# Choice of the constant in the Kohn–Sham potential

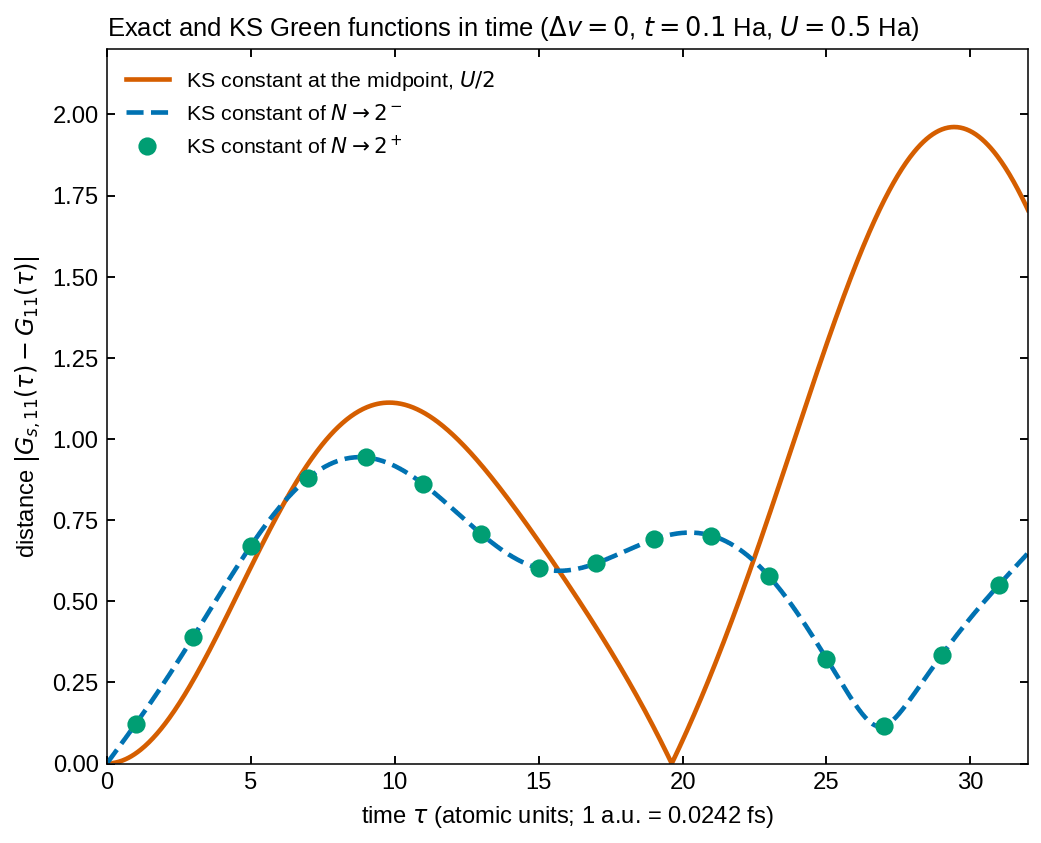

A Kohn–Sham (KS) system replaces interacting electrons by independent ones with the same density. Adding a constant to its potential leaves that density unchanged but shifts every energy level. The example is a model with two electrons on two equivalent sites, solved exactly, with hopping energy $t$ and repulsion $U$ between electrons on the same site.

The Green function $G_{11}(\tau)$ follows how an electron added to or removed from site 1 evolves during a time $\tau$. The figure shows its distance from the KS version, $G_{s,11}(\tau)$, for three constants. Two are limits in which the average electron number $N$ approaches 2 from below ($2^-$) or above ($2^+$). The third lies halfway between them.

**Midpoint: best at short times.** The solid curve leaves zero flat, while the dashed one starts with a slope. The midpoint gives the correct average of the energies in $G_{11}$, so the error begins only at order $\tau^2$. This advantage lasts until the curves first cross. The midpoint leads again between the second and third crossings, where its error even touches zero.

**Either limit: best at the late times shown.** After the third crossing, the midpoint error climbs almost to 2. Neither Green function can exceed 1 in size, so the two must be nearly opposite in sign. A limiting constant adds a steadily turning phase to $G_{s,11}$. Near the deep dashed minimum this phase has made about half a turn, which reverses the sign and brings the functions together. The good match is one of timing: the dashed curve is already rising again at the right edge.

**Below or above: best for different energies.** The teal dots lie on the dashed curve because the two limits shift the levels equally far from the midpoint, in opposite directions, and the exact energies here are symmetric about it. The distance therefore cannot choose between them. The limit $2^-$ puts the filled KS level at the exact energy for removing an electron; $2^+$ puts the empty level at the exact energy for adding one.

The size of the shift can be read from the figure. In atomic units, a shift $s$ turns the phase by $s\tau$, so the early error is about $|s|\tau$. The first dot stands at $\tau=1$, and its height is therefore nearly $|s|$ in hartree (Ha). Twice that height is the jump between the limiting constants, called the *derivative discontinuity*. Adding it to the KS gap, $2t=0.2$ Ha, gives the true gap between removal and addition energies:

$$E_g = 2t+2|s| \approx 0.44\ \text{Ha}.$$

No constant can supply this gap within the KS system, since it moves both levels together.